MARGIN COMMENTS: THE NONSTOICHIOMETRY PLATEAU FROM CHARGE DISPROPORTIONATION

The statement under comment

In La1−xSrxBO3−δ, with 0 < x ≤ 1, the B ion takes the charges 2+, 3+ and 4+. Let n, c and p be the numbers of B2+, B3+ and B4+ per formula unit, and let P be the oxygen pressure at fixed temperature. The reaction 2 B3+ = B2+ + B4+ has the constant K_D = np/c², and neutrality reads n − p = 2δ − x. For √K_D ≪ x, near the plateau,

2δ − x = −2 √K_D sinh[¼ ln(P/P0)],

where P0 is the pressure at which δ = x/2. This law has its inflection at δ = x/2, with slope dδ/d ln P = −√K_D/4.

The comments carry the statement over to SrTi1−xFexO3−δ about the point where the mean iron charge is 3+. They use a model with two kinds of site, which can be solved in closed form. Below, s stands for √K_D.

Comment 1. On "n − p = 2δ − x": the same balance, another number of sites

Take Sr as 2+, Ti as 4+ and O as 2−, and leave out free band carriers. If the mean iron charge is f, neutrality of SrTi1−xFexO3−δ requires 2 + 4(1 − x) + xf = 2(3 − δ), so xf = 4x − 2δ. Now let n, c and p count Fe2+, Fe3+ and Fe4+ per formula unit. Then xf = 3x + p − n, and again n − p = 2δ − x.

The site count differs. In the lanthanum compound n + c + p = 1; here n + c + p = x. Write b for the number of redox sites per formula unit, so that b = 1 there and b = x here. At the plateau centre n = p = sc, and for small s this is close to sb. The law for general b is therefore

2δ − x = −2bs sinh[¼ ln(P/P0)], with central slope −bs/4.

For the titanate-ferrite the slope is −xs/4. Comments 2 to 5 derive this.

Comment 2. On "constant K_D": one iron site with three states

Let one iron site exchange electrons with a reservoir of chemical potential μ. Its states Fe2+, Fe3+ and Fe4+ have free energies G2, G3 and G4, which include local degeneracy and do not depend on composition. Relative to Fe3+, the statistical weights are

Fe2+: exp[−(G2 − G3 − μ)/kT]
Fe4+: exp[−(G4 − G3 + μ)/kT].

In their product μ cancels, which leaves K_D = exp(−ΔG_D/kT) with ΔG_D = G2 + G4 − 2G3. Set μ0 = (G2 − G4)/2 and w = (μ0 − μ)/kT. The three weights become s e^(−w), 1 and s e^(w), and their sum is Z = 1 + 2s cosh w. The mean charge of the site relative to Fe3+ is

m = d ln Z/dw = 2s sinh w/(1 + 2s cosh w).

Since m = (p − n)/x, neutrality gives δ = x(1 − m)/2. Dividing by the Fe3+ probability 1/Z instead gives (n − p)/c = −2s sinh w for every w. The hyperbolic sine thus belongs to the ratio (n − p)/c; the plateau law replaces c by b.

Comment 3. Why a closed pair of sites will not do

Consider two iron sites that exchange electrons with each other alone and have mean charge 3+. Their configurations are (3+,3+), (2+,4+) and (4+,2+), with weights 1, K_D and K_D. The Fe2+ probability per site is K_D/(1 + 2K_D). For the open site at w = 0 it is s/(1 + 2s).

The leading terms are K_D and √K_D. In the closed pair each Fe2+ needs its Fe4+ on the one other site, so the full cost ΔG_D is paid for a single Fe2+. The open site pays half of ΔG_D for either charge at w = 0. One open site is therefore enough for the square root, and a closed pair is not.

Comment 4. On "¼ ln(P/P0)": one oxygen site with two states

An oxygen site is either filled or vacant, with vacancy probability v = δ/3. Vacating it releases half an O2 molecule and two electrons. For independent sites and an ideal gas,

v/(1 − v) ∝ P^(−1/2) exp(−2μ/kT) ∝ P^(−1/2) e^(2w).

At the centre w = 0 and δ = x/2, so v/(1 − v) = x/(6 − x). Dividing by the central values gives

ln(P/P0) = 4w − 2 ln{[δ/(3 − δ)]·[(6 − x)/x]}.

The factor ¼ has two origins: an O2 molecule holds two atoms, and each atom takes up two electrons. The logarithm on the right is the vacancy term. Setting it to zero gives w = ¼ ln(P/P0), and the plateau law follows for 2s cosh w ≪ 1.

To locate P0, write the oxidation as ½ O2 + vacancy + 2 Fe3+ = filled oxygen site + 2 Fe4+. With P° the standard pressure, its constant is K_ox = (p/c)² (3 − δ)/[δ (P/P°)^(1/2)]. At the centre (p/c)² = K_D, hence P0 = P° [K_D(6 − x)/(K_ox x)]².

Comment 5. On "√K_D ≪ x": where the condition comes from

Keep the vacancy term and differentiate at w = 0. For general b, with δ = (x − bm)/2,

dδ/d ln P = −(bs/4)/[1 + 2s + 6bs/(x(6 − x))].

The term 2s comes from the loss of B3+ sites to B2+ and B4+. The last term comes from the change in the number of vacancies. With b = 1 it is small when s ≪ x, which is the condition in the statement. With b = x it becomes 6s/(6 − x), and the factor 1/x has gone. For SrTi1−xFexO3−δ the condition at the centre is s ≪ 1, whatever the iron content between 0 and 1: fewer iron sites mean fewer vacancies at the centre, but also proportionally smaller changes in them.

Comment 6. On "slope": it counts charge fluctuations

Differentiating m once more gives dm/dw = ⟨q²⟩ − ⟨q⟩², where q = −1, 0 or +1 is the site charge relative to Fe3+. At w = 0 this variance is 2s/(1 + 2s), the probability that the site is not Fe3+. With the vacancy term set to zero, dδ/d ln P equals −x/8 times the variance. For small s the variance is 2s, and −xs/4 returns.

Comment 7. On "plateau": K_D must be below 1/16

An inflection is a plateau when the curve is flattest there. With the vacancy term set to zero this requires dm/dw to have a minimum at w = 0. Its second derivative there is 2s(1 − 4s)/(1 + 2s)², which is positive for s < 1/4, or K_D < 1/16.

A counterexample is a site with two equal one-electron levels and no interaction. Its three charge states have weights in the ratio 1 : 2 : 1, so s = 1/2. Then m = tanh(w/2), which is steepest at w = 0. This site disproportionates and has no plateau.

Comment 8. On "inflection at δ = x/2": true of the law, shifted in the model

The iron part is odd in w, so by itself it puts the inflection at w = 0. The vacancy term is not odd about the centre. For small s, setting the second derivative of δ with respect to ln P to zero gives, to leading order in the shift,

w* = 2s² [1 − x²/(6 − x)²]/[(1 − 4s)(1 + 2s)].

The corresponding shift in δ is −xsw*/(1 + 2s), of order s³. The inflection therefore moves to slightly smaller δ and approaches x/2 as s goes to zero.

Comment 9. The model in numbers

Take a model oxide with assumed x = 0.3 and assumed ΔG_D = 0.8 eV at T = 1000 K. Then K_D = 9.29 × 10⁻⁵ and s = 0.00964. The Fe2+ probability at the centre is 0.00946 for the open site and 9.29 × 10⁻⁵ for the closed pair of Comment 3.

The central slope −dδ/d ln P is 7.02 × 10⁻⁴ in the model and 7.23 × 10⁻⁴ from xs/4. Per decade of pressure, the model's δ falls at the rate 0.00162. The inflection sits at w* = 1.89 × 10⁻⁴.

Away from the centre, choose w, then calculate δ and P from Comments 2 and 4. The last entry is the plateau law at the same pressure.

w = −3: log10(P/P0) = -5.35; model δ = 0.1743; law δ = 0.1814
w = −1: log10(P/P0) = -1.76; model δ = 0.1533; law δ = 0.1535
w = 0: log10(P/P0) = 0; model δ = 0.1500; law δ = 0.1500
w = 1: log10(P/P0) = 1.76; model δ = 0.1467; law δ = 0.1465
w = 3: log10(P/P0) = 5.37; model δ = 0.1257; law δ = 0.1182

The law departs further from x/2 than the model on both sides. For w > 0, δ is below x/2, so the vacancy term makes ¼ ln(P/P0) larger than w, while the denominator of m is larger than 1. Both effects put the law's departure above the model's. For w < 0 the signs reverse and the same ordering of magnitudes follows.

How closely does the plateau law follow the model as the pressure moves away from P0? The plot shows δ against P/P0 from both, with x = 0.3, ΔG_D = 0.8 eV and T = 1000 K held fixed. The curves nearly coincide on the plateau and separate towards both ends, where the law runs further from x/2 than the model.

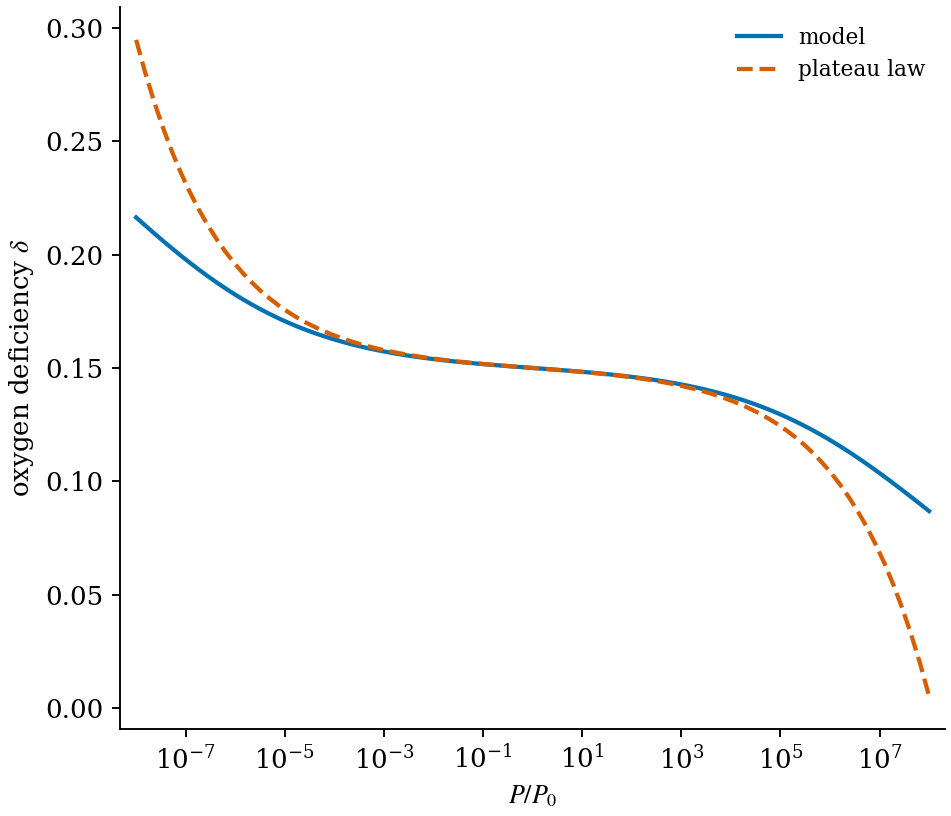

Comment 10. From composition to pressure in closed form

Given δ, set m = 1 − 2δ/x and z = e^w. The expression for m becomes the quadratic s(1 − m)z² − mz − s(1 + m) = 0, whose positive root is

z = {m + √[m² + 4K_D(1 − m²)]}/[2s(1 − m)].

The pressure follows as P/P0 = z⁴ {[x/(6 − x)]·[(3 − δ)/δ]}².

For δ = 0.14 in the model oxide, m = 0.0667 and z = 7.56, so P/P0 = 3780. Inverting the plateau law gives P/P0 = 2480, which is lower, in line with Comment 9.

Comment 11. Reading K_D from the slope

Let g = −dδ/d ln P at δ = x/2. Solving the slope formula of Comment 5 with b = x gives

√K_D = 4g/{x − 4g[2 + 6/(6 − x)]}.

For small g this reduces to √K_D = 4g/x. Omitting the factor x, as the formula for b = 1 would suggest, multiplies the inferred K_D by x².

If ΔG_D = ΔH_D − TΔS_D with constant ΔH_D and ΔS_D, and if the slope is taken at δ = x/2 at each temperature, then for small s a plot of ln g against 1/T has the gradient −ΔH_D/(2k). The factor 2 comes from the square root: the plateau slope carries half the disproportionation enthalpy.